The free-sidewall assumption in the orientation law for electromigration

A tetragonal grain carries solute away from a dissolving pad. The solute is dilute, the temperature T is uniform, and a constant force F acts on each solute atom along x, the direction of the current, pointing away from the pad. The c axis lies in the x–y plane at an angle θ to x, with 0 ≤ θ ≤ 90°. The diffusivity is Dc along c and Da normal to c. With the conventional flux law

J = D·(−∇C + f C), f = F/(k_B T),

the orientation law states that the flux along the force is J_x = f C D(θ), where

D(θ) = Dc cos²θ + Da sin²θ.

If Dc > Da, this D(θ) is smallest at θ = 90°. At a given concentration, a pad that dissolves by drift then lives longest with c normal to the current.

Where the assumption enters

Rotation of the diffusivity tensor from the crystal axes gives

D_xx = Dc cos²θ + Da sin²θ
D_yy = Dc sin²θ + Da cos²θ
D_xy = (Dc − Da) sinθ cosθ.

The two flux components are therefore

J_x = −D_xx ∂C/∂x − D_xy ∂C/∂y + D_xx f C
J_y = −D_xy ∂C/∂x − D_yy ∂C/∂y + D_xy f C.

The orientation law follows from the first line when both concentration gradients are set to zero. The second line then leaves a sideways flux J_y = D_xy f C, which vanishes for a tilted grain only if Dc = Da. Uniform concentration thus presupposes sidewalls that let this flux through. The assumption examined here is that the sidewalls are open.

The correction for closed sidewalls

Let the walls at y = 0 and y = w be impermeable, and let the grain extend far in x, with C bounded. Far from the pad, take a steady profile that depends on y alone. The condition J_y = 0 gives

dC/dy = g C, g = f D_xy/D_yy, so C = C₀ exp(g y).

Substitution into J_x gives

J_x = f C (D_xx − D_xy²/D_yy).

The second term is the correction. The solute piles up against one wall, and the resulting gradient drives a flux that opposes the drift along x. Since D_xx D_yy − D_xy² = Dc Da, the diffusivity for closed walls is

D_b(θ) = Dc Da/(Dc sin²θ + Da cos²θ).

The width w does not appear in D_b. As w → 0 the ratio C(w)/C(0) = exp(g w) tends to 1, yet the correction keeps its full value. A nearly uniform concentration is therefore no evidence that the correction is small.

To order the correction by anisotropy, define δ = (Dc − Da)/(Dc + Da). Then

D_b/D − 1 = −δ² sin²2θ/(1 − δ² cos²2θ).

The first correction for small δ is −δ² sin²2θ. It is of second order, because one factor of D_xy creates the pile-up and another turns it into a flux along x. It vanishes at θ = 0 and θ = 90°. For given δ, the full relative correction is greatest in magnitude at 45°, where it equals −δ².

How far from the pad the correction builds up

Departures from the developed profile can be written as

C = exp[−κx + (g + h)y] Z(y), h = κ D_xy/D_yy.

Conservation of solute and the closed walls then require

Z″ + g Z′ + λZ = 0, with Z′ = 0 at both walls,
λ = κ(κ + f) D_b/D_yy.

The nonconstant solutions have λ = (nπ/w)² + g²/4 with n = 1, 2, and so on. The slowest decay belongs to n = 1, and its length is ℓ = 1/κ with

κ = −f/2 + √[f²/4 + (D_yy/D_b)(π²/w² + g²/4)].

In the steady state the net flux is the same through every cross-section. The pad therefore loses solute at the rate set by the developed region, f D_b C̄ per unit area, where C̄ is the mean of C over the width there.

Size in a model of gold in tin

Gold solute in a tin grain at 373 K is represented by a model with assumed diffusivities Dc = 2 × 10⁻⁹ cm²/s and Da = 2 × 10⁻¹¹ cm²/s. The force is F = z e E, with an assumed effective charge number of magnitude z = 10 and an assumed field of magnitude E = 15 V/m. The assumed grain width is 50 µm. The results below belong to this model.

The anisotropy is δ = 0.980. For three tilts the two laws give:

θ = 15°: open walls 1.87 × 10⁻⁹ cm²/s, closed walls 2.62 × 10⁻¹⁰ cm²/s, change -86.0 %, ℓ = 21.7 µm.

θ = 45°: open walls 1.01 × 10⁻⁹ cm²/s, closed walls 3.96 × 10⁻¹¹ cm²/s, change -96.1 %, ℓ = 3.17 µm.

θ = 75°: open walls 1.53 × 10⁻¹⁰ cm²/s, closed walls 2.14 × 10⁻¹¹ cm²/s, change -86.0 %, ℓ = 1.71 µm.

In all three cases ℓ is shorter than the grain is wide. At θ = 15° the first term −δ² sin²2θ alone would give a change of -24.0 %, so the full expression is needed for this strongly anisotropic model. At θ = 45° the concentration at one wall exceeds that at the other by a factor of 1.26, while the flux at equal mean concentration falls by a factor of 25.5.

The plot below shows D and D_b against the tilt θ on a logarithmic scale, with Dc = 2 × 10⁻⁹ cm²/s and Da = 2 × 10⁻¹¹ cm²/s held fixed. The two curves meet where c is parallel or normal to the force, and at every tilt between, the closed-wall value is the lower. With closed walls most of the drop on this scale comes at small tilts, whereas with open walls it comes only as c nears the normal.

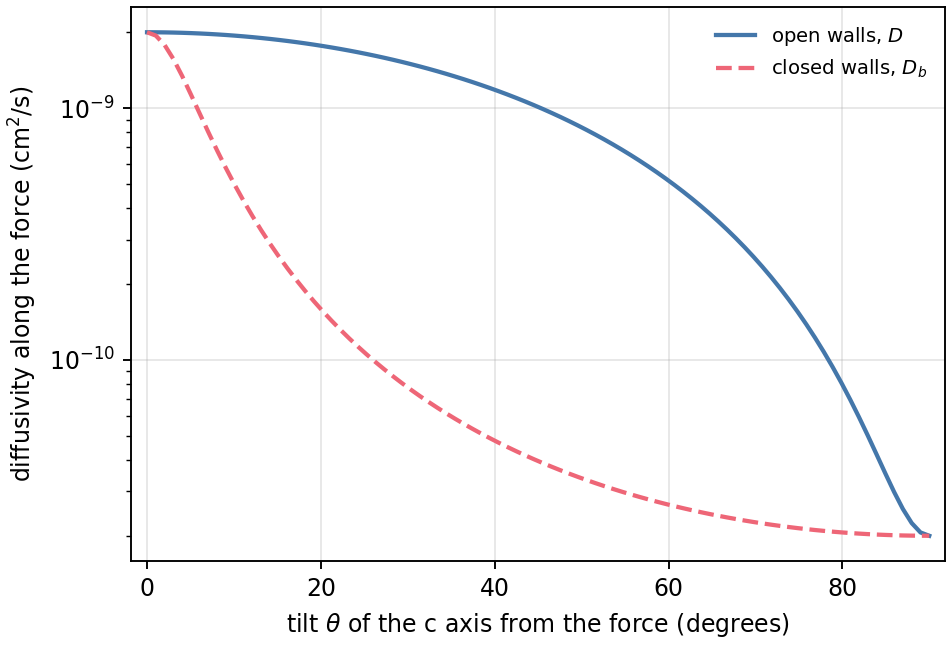

What this does to the life of the pad

Suppose that the pad holds the concentration at its face at a uniform value Cs. The function u = C exp(−g y) obeys an elliptic equation without a term in u itself, and its wall condition contains derivatives alone. For bounded C, the maximum principle therefore keeps u between its smallest and largest values at the pad. The growing solution u = exp(f x − g y), added with a vanishing coefficient, extends this bound to the far end of the grain. For Dc > Da and a tilted grain, g is positive and C₀ lies between Cs exp(−g w) and Cs. Averaging C₀ exp(g y) over the width gives

[1 − exp(−g w)]/(g w) ≤ C̄/Cs ≤ [exp(g w) − 1]/(g w).

At θ = 45° the limits on C̄/Cs are 0.894 and 1.12. With open walls the concentration is Cs throughout. For a fixed amount of pad material and steady loss, closing the walls therefore multiplies the model pad's life by a factor between 22.7 and 28.5.

The preferred orientation survives the correction at equal C̄. If Dc > Da, the denominator of D_b, which is Da + (Dc − Da) sin²θ, rises steadily with θ. Hence D_b falls from Dc at θ = 0 to Da at θ = 90°, and c normal to the current still gives the longest life. What changes is the penalty for an intermediate tilt. Open walls give the arithmetic average of Dc and Da with weights cos²θ and sin²θ; closed walls give the harmonic average with the same weights,

1/D_b = cos²θ/Dc + sin²θ/Da.